## Polaron and confined bipolaron of the continuum chain

### 1. Premises and conventions

Electrons move on an infinite chain in a static, real gap function $\Delta(x)=\Delta_i(x)+\Delta_e$. The part $\Delta_i$ comes from the lattice distortion. The part $\Delta_e\ge 0$ is fixed and favours one sign of the dimerization. The lattice is classical, electrons do not interact with each other, and occupations are fixed. For each spin the one-electron Hamiltonian is

$$h=-i\hbar v\,\sigma_2\partial_x+\sigma_1\Delta(x),$$

and the total energy is

$$E[\Delta]=\sum_{\rm occ}\varepsilon_n+\int dx\,\frac{(\Delta-\Delta_e)^2}{2\pi\lambda\hbar v}. \tag{1}$$

Let $\Delta_0>0$ be the total gap parameter of the uniform ground state, so that its bands begin at $\pm\Delta_0$. From here on, energies are in units of $\Delta_0$ and lengths in units of $\xi=\hbar v/\Delta_0$, unless $\Delta_0$ and $\xi$ are written out. Put $y=x/\xi$, $d=\Delta/\Delta_0$ and $\delta=\Delta_e/\Delta_0$. The reduced wave number $q$ is cut off at $|q|=Q$, and the limit $Q\gg1$ is taken in convergent integrals.

With $\psi=(f,g)^T$, the equation $h\psi=\varepsilon\psi$ reads

$$(\partial_y+d)f=\varepsilon g,\qquad(-\partial_y+d)g=\varepsilon f. \tag{2}$$

For normalized states the Hellmann–Feynman theorem gives $\delta\varepsilon_n/\delta d(y)=\psi_n^\dagger\sigma_1\psi_n=2\,{\rm Re}f_n^*g_n$. The functional derivative of the energy is therefore

$$\frac{\delta E}{\delta d(y)}=\frac{d-\delta}{\pi\lambda}+\sum_{\rm occ}2\,{\rm Re}f_n^*g_n, \tag{3}$$

and a self-consistent distortion makes it vanish at every $y$.

**Uniform chain.** For $d=1$, a valence state with $\varepsilon=-\sqrt{1+q^2}$ contributes $2\,{\rm Re}f^*g=-1/\sqrt{1+q^2}$. Summing over two spins with the measure $dq/2\pi$ gives

$$\frac{1-\delta}{2\lambda}=\mathcal L,\qquad \mathcal L=\int_0^Q\frac{dq}{\sqrt{1+q^2}}={\rm arsinh}\,Q. \tag{4}$$

For $Q\gg1$, $\mathcal L=\ln 2Q$. With $W=2Q\Delta_0$ this means $\Delta_0=We^{-1/(2\lambda)}$ at $\Delta_e=0$, which fixes $\lambda$ as the Su–Schrieffer–Heeger coupling. The confinement parameter is defined as

$$\gamma=\frac{\Delta_e}{2\lambda\Delta_0}. \tag{5}$$

### 2. The two-kink profile and its states

Take an angle $0<\theta<\pi/2$, write $s=\sin\theta$ and $c=\cos\theta$, and try

$$d=1-D,\qquad D=s(t_+-t_-),\qquad t_\pm=\tanh(sy\pm a),\qquad \tanh2a=s. \tag{6}$$

The kinks lie at $x=\pm x_0$ with $x_0=a\xi/s$. The addition theorem for $\tanh$, applied to the difference of the two arguments, gives

$$s(1-t_+t_-)=t_+-t_-. \tag{7}$$

Squaring $d$ and using (7) in the linear term,

$$d^2=1-2s^2(1-t_+t_-)+s^2(t_+-t_-)^2=1-s^2\left[{\rm sech}^2(sy+a)+{\rm sech}^2(sy-a)\right]. \tag{8}$$

Also $d'=-s^2[{\rm sech}^2(sy+a)-{\rm sech}^2(sy-a)]$. Eliminating $g$ or $f$ from (2) leaves

$$\left[-\partial_y^2+1-2s^2{\rm sech}^2(sy-a)\right]f=\varepsilon^2f,\qquad \left[-\partial_y^2+1-2s^2{\rm sech}^2(sy+a)\right]g=\varepsilon^2g. \tag{9}$$

Each is a Pöschl–Teller problem with one bound state, at $\varepsilon^2=1-s^2=c^2$, and a reflectionless continuum.

**Gap levels.** The bound solutions are proportional to ${\rm sech}(sy\mp a)$. Inserting $f$ in (2) gives $(\partial_y+d)\,{\rm sech}(sy-a)=(1-st_+)\,{\rm sech}(sy-a)$. Since $\cosh2a=1/c$ and $\sinh2a=s/c$, we have $\cosh(sy-a)=\cosh(sy+a)(1-st_+)/c$, so the right side equals $c\,{\rm sech}(sy+a)$. With $\int{\rm sech}^2(sy)\,dy=2/s$, the normalized states at $\varepsilon=\pm c$ are

$$f_0=\tfrac12\sqrt s\,{\rm sech}(sy-a),\qquad g_0=\pm\tfrac12\sqrt s\,{\rm sech}(sy+a).$$

The levels are thus $\pm\Delta_0\cos\theta$. From $t_+-t_-=\sinh2a\;{\rm sech}(sy+a)\,{\rm sech}(sy-a)$,

$$2f_0g_0=\pm\frac{c}{2s}D. \tag{10}$$

**Continuum.** The scattering solution of (9) is

$$f_q=\frac{(st_--iq)e^{iqy}}{\sqrt{2(q^2+s^2)}}.$$

Applying $\partial_y+d$ to $(st_--iq)e^{iqy}$ gives $e^{iqy}$ times

$$s^2(1-t_-^2)+iqst_-+q^2+(1-st_++st_-)(st_--iq)=s^2(1-t_+t_-)+st_-+q^2-iq+iqst_+.$$

By (7) this is $st_++q^2-iq+iqst_+=(1+iq)(st_+-iq)$. Hence

$$g_q=\frac{1+iq}{\varepsilon}\,\frac{(st_+-iq)e^{iqy}}{\sqrt{2(q^2+s^2)}}.$$

Far from the defect $|f_q|^2+|g_q|^2=1$, so sums keep the measure $dq/2\pi$. Multiplying out,

$$2\,{\rm Re}f_q^*g_q=\frac{s^2t_+t_-+q^2-q^2D}{\varepsilon(q^2+s^2)}=\frac1\varepsilon\left[1-D\,\frac{1+q^2}{q^2+s^2}\right], \tag{11}$$

where $s^2t_+t_-=s^2-D$ follows from (7).

**Electron number.** The same functions give

$$|f_q|^2+|g_q|^2-1=-\frac{s^2}{2(q^2+s^2)}\left[{\rm sech}^2(sy+a)+{\rm sech}^2(sy-a)\right].$$

Its integral over $y$ is $-2s/(q^2+s^2)$, and the further integral over $dq/2\pi$ is $-1$. The filled valence band loses one state per spin. If $n_+$ and $n_-$ electrons occupy the upper and lower gap level, the electron number relative to the ground state is $n_++n_--2$.

### 3. Self-consistency at every point

Insert (10) and (11) in (3), with the valence band filled for both spins. The band part requires

$$\frac{\sqrt{1+q^2}}{q^2+s^2}=\frac{1}{\sqrt{1+q^2}}\left[1+\frac{c^2}{q^2+s^2}\right].$$

The first term reproduces $\mathcal L$. The second leads to a convergent integral, in which $w=q/\sqrt{1+q^2}$ gives

$$J=\int_{-\infty}^{\infty}\frac{dq}{(q^2+s^2)\sqrt{1+q^2}}=2\int_0^1\frac{dw}{s^2+c^2w^2}=\frac{2}{sc}\arctan\frac cs=\frac{\pi-2\theta}{sc}. \tag{12}$$

Therefore

$$\frac{\delta E}{\delta d}=\frac{1-D-\delta}{\pi\lambda}+(n_+-n_-)\frac{c}{2s}D-\frac{2}{\pi}(1-D)\mathcal L+\frac{c^2J}{\pi}D.$$

The terms without $D$ cancel by (4). In the terms with $D$, equations (4) and (5) give $-1/(\pi\lambda)+2\mathcal L/\pi=-\delta/(\pi\lambda)=-2\gamma/\pi$. With

$$N=n_+-n_-+2$$

the result is

$$\frac{\delta E}{\delta d(y)}=K\,D(y),\qquad K=-\frac{2\gamma}{\pi}+\cot\theta\left(\frac N2-\frac{2\theta}{\pi}\right). \tag{13}$$

The whole position dependence is the common factor $D(y)$. One condition, $K=0$, thus makes the energy stationary against every small change of the profile:

$$\boxed{\;\theta+\gamma\tan\theta=\frac{\pi}{4}\,(n_+-n_-+2)\;} \tag{14}$$

**Finite cutoff.** Keeping $Q$ finite removes from $J$ the tail

$$\tau=2\int_Q^\infty\frac{dq}{(q^2+s^2)\sqrt{1+q^2}}<2\int_Q^\infty\frac{dq}{q^3}=\frac1{Q^2}$$

and adds $\tfrac14\tau\sin2\theta$ to the left side of (14). Because $\theta+\gamma\tan\theta$ has a slope of at least 1, the angle changes by less than $1/(4Q^2)$.

### 4. Energy

Let $E$ now denote the energy above the uniform ground state. Vary $\theta$ at fixed occupations. Since $\partial d/\partial\theta=-\partial D/\partial\theta$, equation (13) gives

$$\frac{dE}{d\theta}=-\frac K2\,\frac{d}{d\theta}\int D^2\,dy. \tag{15}$$

Comparing (8) with $d^2=(1-D)^2$ yields $D^2=2D-s^2[{\rm sech}^2(sy+a)+{\rm sech}^2(sy-a)]$. With $\int D\,dy=4a=2\,{\rm artanh}\,s$,

$$\int D^2dy=4\,({\rm artanh}\,s-s),\qquad \frac{d}{d\theta}\int D^2dy=4\left(\frac1c-c\right)=\frac{4s^2}{c}.$$

Restoring $\Delta_0$,

$$\frac{dE}{d\theta}=\frac{4\Delta_0}{\pi}\sin\theta\left[\theta+\gamma\tan\theta-\frac{\pi N}{4}\right]. \tag{16}$$

As $\theta\to0$, the depth and the area of $D$ vanish and the gap levels join the band edges. What remains is $n_+$ electrons at $\Delta_0$ and $2-n_-$ holes at $-\Delta_0$, which cost $N\Delta_0$. Integration of (16) from this value gives

$$\frac{E}{\Delta_0}=N\cos\theta+\frac4\pi(\sin\theta-\theta\cos\theta)+\frac{4\gamma}{\pi}\left[{\rm artanh}(\sin\theta)-\sin\theta\right]. \tag{17}$$

The bracket in (16) increases with $\theta$, so a root of (14) in $0<\theta<\pi/2$ is unique and is the minimum of $E$ within the two-kink family. Eliminating $N$ with (14) gives the energy at the minimum,

$$E_*=\frac{4\Delta_0}{\pi}\left[\sin\theta+\gamma\,{\rm artanh}(\sin\theta)\right]. \tag{18}$$

### 5. Polaron, bipolaron and exciton-polaron

**Polaron, $N=1$.** The occupations $(n_+,n_-)=(1,2)$ and $(0,1)$ describe one added electron and one added hole. For $\gamma=0$, (14) gives $\theta=\pi/4$. The levels lie at $\pm\Delta_0/\sqrt2$, and the energy is $2\sqrt2\,\Delta_0/\pi$, or 0.900 $\Delta_0$. This is below the cost $\Delta_0$ of a free carrier at the band edge.

**Bipolaron, $N=2$.** The occupations $(2,2)$ and $(0,0)$ describe two added electrons and two added holes. The occupation $(1,1)$ is neutral and describes an exciton-polaron. All three have the same $N$, and hence the same profile and energy in this model.

For $\gamma=0$ the bracket in (16) is negative throughout $\theta<\pi/2$. The energy falls towards $4\Delta_0/\pi$ as $\theta\to\pi/2$, while ${\rm artanh}(\sin\theta)=2a$ diverges. The kinks separate without limit into two solitons, each costing $2\Delta_0/\pi$.

For $\gamma>0$ the term $\gamma\tan\theta$ diverges at $\pi/2$, so (14) has a root below $\pi/2$. With $\varphi=\pi/2-\theta$,

$$\varphi\tan\varphi=\gamma,\qquad \varepsilon_\pm=\pm\Delta_0\sin\varphi,\qquad \frac{2x_0}{\xi}=\frac{{\rm artanh}(\cos\varphi)}{\cos\varphi}. \tag{19}$$

The separation is finite, so the pair is confined. The force behind this is visible in (17), whose last term grows as $(4\gamma\Delta_0/\pi)(2x_0/\xi)$ for widely separated kinks. That is the energy of a segment with reversed dimerization, since the cross term in (1) costs $2\Delta_0\Delta_e/(\pi\lambda\hbar v)=4\gamma\Delta_0/(\pi\xi)$ per unit length.

**Binding against two polarons.** Treat $N$ as continuous in (17). At the minimum $dE_*/dN=\Delta_0\cos\theta$, because the derivative with respect to $\theta$ vanishes there. By (14), $\theta$ grows with $N$, so this slope decreases. With $E_*(0)=0$ it follows that $E_*(2)-E_*(1)<E_*(1)$, that is, $E_*(2)<2E_*(1)$. An electron polaron and a hole polaron far apart thus lower their energy by merging into an exciton-polaron.

### 6. Illustration: exciton-polaron on a polydiacetylene-type chain

Consider one chain of a model crystal of the polydiacetylene kind, without coupling to its neighbours. The assumed parameters are $\Delta_0$ = 1 eV, $\Delta_e$ = 0.1 eV, $\lambda$ = 0.2 and $\hbar v$ = 5 eV Å. They give $\xi$ = 5.00 Å and, by (5), $\gamma$ = 0.250.

For the neutral occupation $n_+=n_-=1$, equation (14) reads $\theta+\gamma\tan\theta=\pi/2$. The results for this model chain are:

| Quantity | Value |
|---|---|
| Angle $\theta$ | 1.09 rad |
| Gap levels $\pm\Delta_0\cos\theta$ | ±0.462 eV |
| Kink separation $2x_0$ | 7.93 Å |
| Exciton-polaron energy $E_*(2)$ | 1.58 eV |
| Single-polaron energy $E_*(1)$ | 0.938 eV |
| Binding $2E_*(1)-E_*(2)$ | 0.298 eV |

The single-polaron row uses the root of (14) at $N=1$, $\theta$ = 0.610 rad. At the centre of the exciton-polaron, $\tanh a=(1-c)/s$ gives $\Delta(0)=\Delta_0(2\cos\theta-1)$ = −0.0763 eV, so the gap function changes sign there. Equation (4) gives the cutoff $Q$ = 4.69. By the bound of Section 3, the wide-band limit then shifts each angle by less than 0.0114 rad.

The exciton-polaron lies 0.423 eV below the energy $2\Delta_0$ of a free electron–hole pair in the undistorted chain. Of this, 0.125 eV is the relaxation of two separate polarons, and the remainder is their binding.

The gap function $\Delta(x)$ is plotted against position for the polaron and the exciton-polaron at $\Delta_e$ = 0.1 eV, and for the exciton-polaron at the weaker $\Delta_e$ = 0.01 eV, with $\Delta_0$ = 1 eV, $\lambda$ = 0.2 and $\hbar v$ = 5 eV Å held fixed. The polaron is a shallow dip that stays positive, while the exciton-polaron at the same $\Delta_e$ just reaches negative values at its centre. With the weaker $\Delta_e$ the kinks move apart and enclose a wider and deeper segment of reversed dimerization.

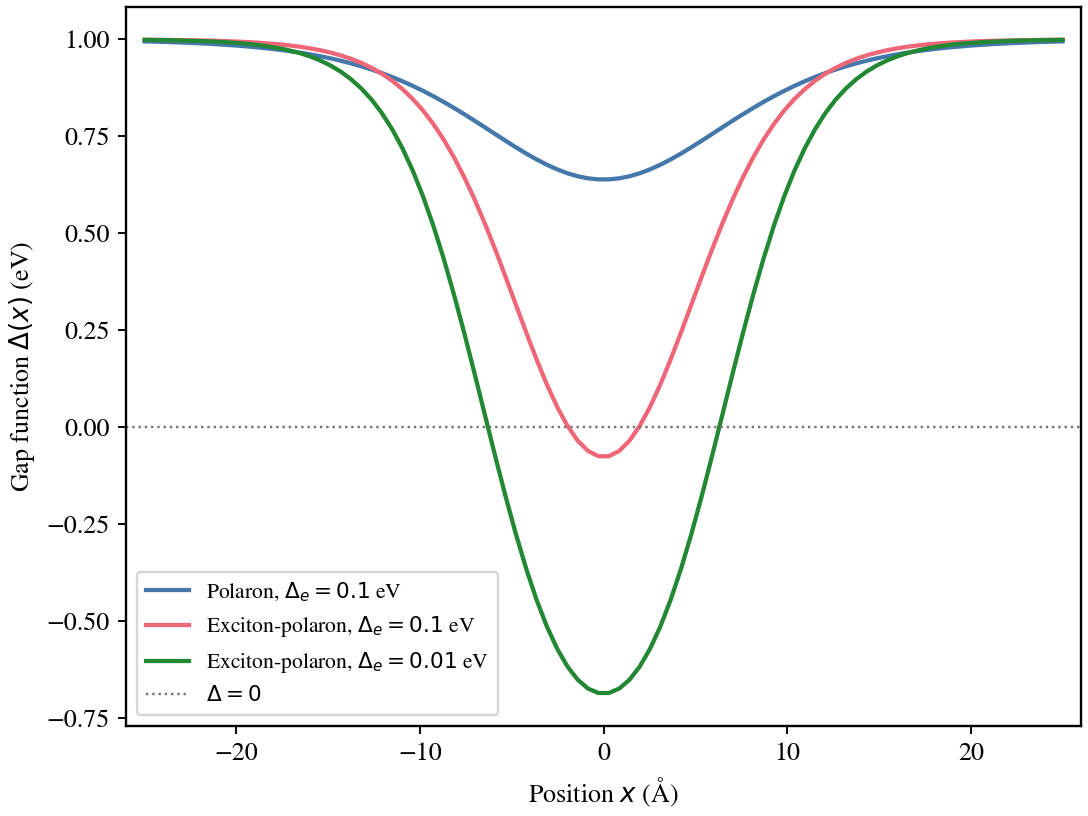

